QUESTION: Can a rate law tell which protonation states react?

Suppose the oxidation of dissolved S(IV) by hydrogen peroxide in acidic water follows v = k₁[H₂O₂][HSO₃⁻][H⁺]. Read literally, this says that H₂O₂ and HSO₃⁻ react with the help of a proton. Someone else proposes that the hydroperoxide ion HO₂⁻ attacks hydrated SO₂, again with the help of a proton. Can I separate the two proposals by measuring the rate over a wide range of pH? If not, how are the two rate constants related, how far does the ambiguity reach, and what could still rule out one of the paths?

ANSWER

No: the two proposals give the same rate at every pH, provided the proton transfers that link their reactants stay at equilibrium. The rate constant of the second path then has to be k₂ = k₁K_S/K_P, where K_S and K_P are the acid constants of hydrated SO₂ and of H₂O₂. What can still rule out a path is the size of the constant it needs. Here is the derivation, first for a simple acid–base pair, then in general, then for your reaction.

1. Premises and conventions

(a) The solution is ideal and dilute, at fixed temperature. Square brackets are concentrations, h stands for [H⁺], and pH = −log₁₀(h/c°) with c° = 1 mol/L = 1000 mol/m³.

(b) Each path has a rate equal to a constant times the concentrations of its reactants, each raised to the number of times it occurs in the reactant set. The reverse of this slow reaction is left out.

(c) The reactions linking the reactant sets are fast: their equilibrium conditions hold throughout the slow reaction. Section 6 derives this condition as a limit.

(d) Water is the solvent. Its constant activity is absorbed into the constants.

2. Two pairs of reactants

Let HA and BH⁺ be acids with

K_A = [A⁻]h/[HA],  K_B = [B]h/[BH⁺].  (1)

Path I is HA + B, with v = k[HA][B]. Path II is A⁻ + BH⁺, with v′ = k′[A⁻][BH⁺].

Solve (1) for the reactants of path II: [A⁻] = K_A[HA]/h and [BH⁺] = [B]h/K_B. In the product, h cancels:

[A⁻][BH⁺] = (K_A/K_B)[HA][B].  (2)

Hence v′ = k′(K_A/K_B)[HA][B]. This has the form of path I, and the two rates are equal when

k′ = k K_B/K_A.  (3)

No value of h was assumed, so (3) makes the rates equal at every pH.

3. The same result in total concentrations

An experiment may fix the totals C_A = [HA] + [A⁻] and C_B = [B] + [BH⁺]. Combining these with (1) gives

[HA] = C_A h/(h + K_A),  [A⁻] = C_A K_A/(h + K_A),
[B] = C_B K_B/(h + K_B),  [BH⁺] = C_B h/(h + K_B).

The two rates become

v = k K_B C_A C_B h/[(h + K_A)(h + K_B)],
v′ = k′ K_A C_A C_B h/[(h + K_A)(h + K_B)].  (4)

They are the same function of h, with prefactors kK_B and k′K_A. Equating the prefactors gives (3) again.

The pH profile has a maximum, and it too is shared. The reciprocal of the h-dependent factor is

(h + K_A)(h + K_B)/h = h + K_A + K_B + K_A K_B/h.

Its derivative, 1 − K_A K_B/h², is negative below h = √(K_A K_B) and positive above it. The reciprocal is smallest there, so both rates peak there. The position of the peak therefore does not say which pair reacts.

4. Any reactant sets joined by fast equilibria

Let the solution contain species X₁, X₂, … with concentrations c₁, c₂, …, measured in this section in units of c°. Number the fast reactions r = 1, 2, … and let ν_ir be the stoichiometric coefficient of species i in reaction r, positive for products and negative for reactants. Equilibrium means

Π_i c_i^(ν_ir) = K_r for each r.  (5)

Let path a use a_i copies of species i, and path b use b_i copies. Suppose that fast reactions convert set a into set b, which means that there are numbers λ_r with

b_i − a_i = Σ_r λ_r ν_ir for every i.  (6)

Raise each condition (5) to the power λ_r and multiply them all. By (6), the exponent of c_i on the left is b_i − a_i, so

Π_i c_i^(b_i) = K Π_i c_i^(a_i),  K = Π_r K_r^(λ_r).  (7)

Here K is the equilibrium constant for converting set a into set b. The rates k_a Π c_i^(a_i) and k_b Π c_i^(b_i) are therefore equal at every equilibrated composition when

k_b = k_a/K.  (8)

Equation (3) is the case K = K_A/K_B.

The converse holds as well, if the equilibrated composition can be varied freely, with inert counter-ions balancing the charge. Put x_i = ln c_i, so that (5) reads Σ_i ν_ir x_i = ln K_r. Let d be the vector with components b_i − a_i, and suppose that (6) has no solution. Then d = s + t, where s is a combination of the reaction vectors ν_r, and t is a nonzero vector perpendicular to all of them. Change x to x + εt with a small ε. Since t is perpendicular to each ν_r, all equilibrium conditions still hold. The logarithm of Π c_i^(b_i)/Π c_i^(a_i), however, changes by ε d·t = ε t·t, which is not zero. The two rate laws then respond differently to this change, and an experiment can separate them.

So, under these premises, two paths are kinetically equivalent if and only if fast reactions connect their reactant sets in the sense of (6).

One consequence is a quick check. Each fast reaction conserves atoms and charge, so by (6) equivalent reactant sets have the same atoms and the same total charge, apart from solvent water that was left out of the count. What the rate law fixes is this total composition, and not its distribution over the reactants.

5. Peroxide and S(IV)

The model solution contains these fast equilibria:

H₂O₂ ⇌ HO₂⁻ + H⁺,  K_P = [HO₂⁻]h/[H₂O₂],
SO₂·H₂O ⇌ HSO₃⁻ + H⁺,  K_S = [HSO₃⁻]h/[SO₂·H₂O],
HSO₃⁻ ⇌ SO₃²⁻ + H⁺,  K_T = [SO₃²⁻]h/[HSO₃⁻].

Compare three paths:

Path 1: H₂O₂ + HSO₃⁻ + H⁺,  v₁ = k₁[H₂O₂][HSO₃⁻]h
Path 2: HO₂⁻ + SO₂·H₂O + H⁺,  v₂ = k₂[HO₂⁻][SO₂·H₂O]h
Path 3: H₂O₂ + SO₂·H₂O,  v₃ = k₃[H₂O₂][SO₂·H₂O]

Each reactant set contains four H, five O and one S, and has total charge zero.

To get from set 1 to set 2, run the first equilibrium forwards and the second backwards. The proton released by H₂O₂ is taken up by HSO₃⁻. The conversion constant is K = K_P/K_S, and (8) gives

k₂ = k₁K_S/K_P.  (9)

To get from set 1 to set 3, run the second equilibrium backwards. Now K = 1/K_S, and

k₃ = k₁K_S.  (10)

Path 3 is second order while path 1 is third order, so k₃ and k₁ have different units. The factor K_S supplies the difference.

Let us verify this with the totals C_P = [H₂O₂] + [HO₂⁻] and C_S = [SO₂·H₂O] + [HSO₃⁻] + [SO₃²⁻]. With Q = h² + K_S h + K_S K_T, the equilibria give

[H₂O₂] = C_P h/(h + K_P),  [HO₂⁻] = C_P K_P/(h + K_P),
[SO₂·H₂O] = C_S h²/Q,  [HSO₃⁻] = C_S K_S h/Q,  [SO₃²⁻] = C_S K_S K_T/Q.  (11)

Insert these into the three rates:

v₁ = k₁K_S · C_P C_S h³/[(h + K_P)Q],
v₂ = k₂K_P · C_P C_S h³/[(h + K_P)Q],
v₃ = k₃ · C_P C_S h³/[(h + K_P)Q].  (12)

The dependence on h is identical, and equal prefactors reproduce (9) and (10). The sulfite equilibrium enters through Q, which is common to all three rates, so it does not break the equivalence.

For contrast, take a path HO₂⁻ + HSO₃⁻ without a proton. The ratio of its concentration product to that of path 1 is [HO₂⁻]/([H₂O₂]h) = K_P/h². This varies with pH, so that path can be told apart from path 1.

If all three paths run in parallel, their rates add up to

v = k_obs[H₂O₂][HSO₃⁻]h,  k_obs = k₁ + k₂K_P/K_S + k₃/K_S.  (13)

A measurement of this rate law yields the sum k_obs and leaves its division among the paths open.

6. What "fast" has to mean

Take a buffered solution with a large excess of S(IV), whose own forms are equilibrated. Let H₂O₂ lose its proton with first-order constant p, and let HO₂⁻ regain one with constant q. At equilibrium p/q = K_P/h. Let H₂O₂ be consumed by path 1 with u = k₁[HSO₃⁻]h, and HO₂⁻ by path 2 with w = k₂[SO₂·H₂O]h. Then

d[H₂O₂]/dt = −(p + u)[H₂O₂] + q[HO₂⁻],
d[HO₂⁻]/dt = p[H₂O₂] − (q + w)[HO₂⁻].

Solutions proportional to exp(−Λt) require

Λ² − (p + q + u + w)Λ + (uq + wp + uw) = 0.  (14)

Write τ for the sum p + q + u + w, and δ for the last bracket. The smaller root is

Λ = 2δ/[τ + √(τ² − 4δ)].

Now let p and q grow without limit at fixed p/q. Then δ/τ² tends to zero, the square root approaches τ, and Λ approaches δ/τ, which tends to

Λ = (uq + wp)/(p + q).  (15)

Since q/(p + q) and p/(p + q) are the equilibrium fractions of H₂O₂ and HO₂⁻, this is the equilibrated rate law divided by C_P. Premise (c) is therefore the limit in which p and q are large compared with u and w.

Suppose instead that path 2 acts alone, so u = 0, and that p and q are finite. Put Λ = wp/(p + q) into the left side of (14). The result is Λ(Λ − w), which is negative because Λ < w. A quadratic with positive leading coefficient is negative between its roots, so the smaller root lies below wp/(p + q). Slow proton exchange thus lowers the long-time decay constant of path 2. Putting Λ = p into (14) gives −pq, also negative, so the decay constant also stays below p: the path cannot outrun the supply of HO₂⁻.

7. Does temperature separate the paths?

Define the activation energy by E = RT² d(ln k)/dT, where R is the gas constant. Take the logarithm of (8), differentiate, and use the van 't Hoff equation d(ln K)/dT = ΔH°/(RT²), where ΔH° is the enthalpy of converting set a into set b:

E_b = E_a − ΔH°.  (16)

Both paths fit the same rates at every temperature, with activation energies that differ by ΔH°. A temperature series does not separate them unless there is independent knowledge of what E_a or E_b should be.

8. What can exclude a path

Within the premises, each equivalent path reproduces every measured rate once its constant obeys (8). Such rates can therefore count against a path in one way: the constant that (8) demands is larger than that path can have. One upper bound comes from diffusion.

Let two species X and Y react after meeting at centre-to-centre distance ρ, with no long-range force between them. Let D be the sum of their diffusion coefficients. Around one X, let Y have concentration c(r), with the value c∞ far away. In a steady state the inward flow J through every sphere is the same:

J = 4πr²D dc/dr.

Divide by 4πr²D and integrate from ρ to infinity:

c∞ − c(ρ) = J/(4πDρ).

Let the reaction at contact consume Y at the rate J = κc(ρ), with any positive κ. Eliminating c(ρ) gives

J = c∞ · 4πDρκ/(4πDρ + κ).

There are N_A[X] particles of X per unit volume, where N_A is the Avogadro constant. The second-order rate constant is J N_A/c∞, and since κ/(4πDρ + κ) < 1, it stays below

k_D = 4πDρN_A.  (17)

Path 2 is third order, so k₂ itself cannot be compared with k_D. But at fixed pH its rate is (k₂h)[HO₂⁻][SO₂·H₂O]. Let the path mean that separate HO₂⁻ and SO₂·H₂O diffuse together and that the proton acts on the pair thus formed. Then every reaction event needs such a meeting, and

k₂h < k_D.  (18)

The same reasoning demands k₁h < k_D for path 1 and k₃ < k_D for path 3.

If (9), with k_obs in place of k₁, gives a value that violates (18), path 2 cannot carry the whole reaction. It may still carry a part. By (13), its share of the rate is its true constant divided by the implied constant k_obs K_S/K_P. Since the true constant is below k_D/h,

share of path 2 < k_D K_P/(k_obs K_S h).  (19)

The bound does not cover a pair that forms from H₂O₂ and HSO₃⁻ and shifts a proton internally before reacting. Such a pair does not require separate HO₂⁻ and SO₂·H₂O to meet.

9. Numerical illustration

Take a model solution at pH 4, so h = 0.100 mol/m³, with totals C_P = C_S = 0.01 mol/m³. All the following parameters are assumed round values for the model:

K_P = 2 × 10⁻⁹ mol/m³
K_S = 10 mol/m³
K_T = 10⁻⁴ mol/m³
k_obs = 50 m⁶/(mol² s)
D = 3 × 10⁻⁹ m²/s and ρ = 0.5 nm, for each pair of partners

First let each path in turn carry the whole reaction. Path 1 has k₁ = k_obs, and (9) and (10) then give

k₂ = 2.50 × 10¹¹ m⁶/(mol² s),
k₃ = 500 m³/(mol s).

The concentrations from (11), in mol/m³, are

[H₂O₂] = 0.0100
[HO₂⁻] = 2.00 × 10⁻¹⁰
[SO₂·H₂O] = 9.89 × 10⁻⁵
[HSO₃⁻] = 0.00989

The rates, each computed from its own reactants, are

v₁ = 4.95 × 10⁻⁴ mol/(m³ s)
v₂ = 4.95 × 10⁻⁴ mol/(m³ s)
v₃ = 4.95 × 10⁻⁴ mol/(m³ s)

They agree, as (12) requires. The scarcity of HO₂⁻ and SO₂·H₂O is compensated by the large k₂.

Now apply the diffusion bound. Equation (17) gives k_D = 1.14 × 10⁷ m³/(mol s). The effective second-order constants to compare with it are

path 1: k₁h = 5.00 m³/(mol s), below the bound
path 2: k₂h = 2.50 × 10¹⁰ m³/(mol s), above the bound by a factor of 2200
path 3: k₃ = 500 m³/(mol s), below the bound

In this model, path 2 cannot be the sole path. By (19), its share of the rate at this pH is less than 4.54 × 10⁻⁴.

The verdict depends on where the rate law has been established. The implied k₂h equals k_D at

pH = log₁₀(c°k₂/k_D) = 7.34.

Measurements confined to higher pH would leave path 2 within the bound, while the rate at pH 4 puts it outside. Paths 1 and 3 both pass, and by (12) no further measurement of this rate against pH can decide between them.

At which pH would a path that carries the whole reaction need a constant above the diffusion bound? The plot shows the effective second-order constants k₁h, k₂h and k₃ against pH, together with k_D, for fixed k_obs = 50 m⁶/(mol² s), K_S = 10 mol/m³ and K_P = 2 × 10⁻⁹ mol/m³, with D and ρ as above. Path 2 lies above the bound at every plotted pH below 7.34, while paths 1 and 3 stay below it over the whole range.

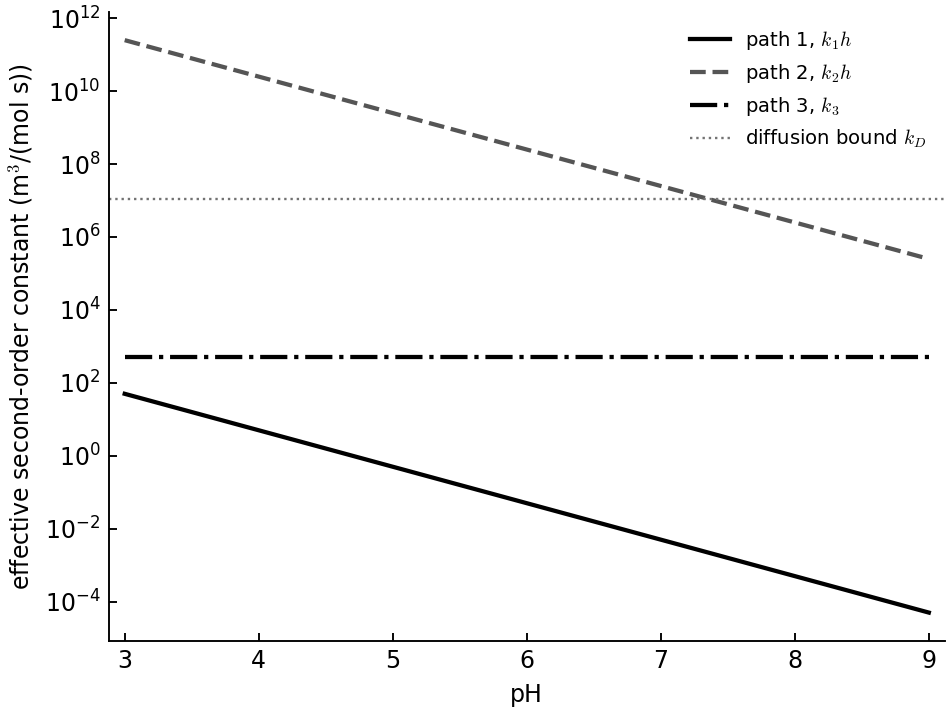

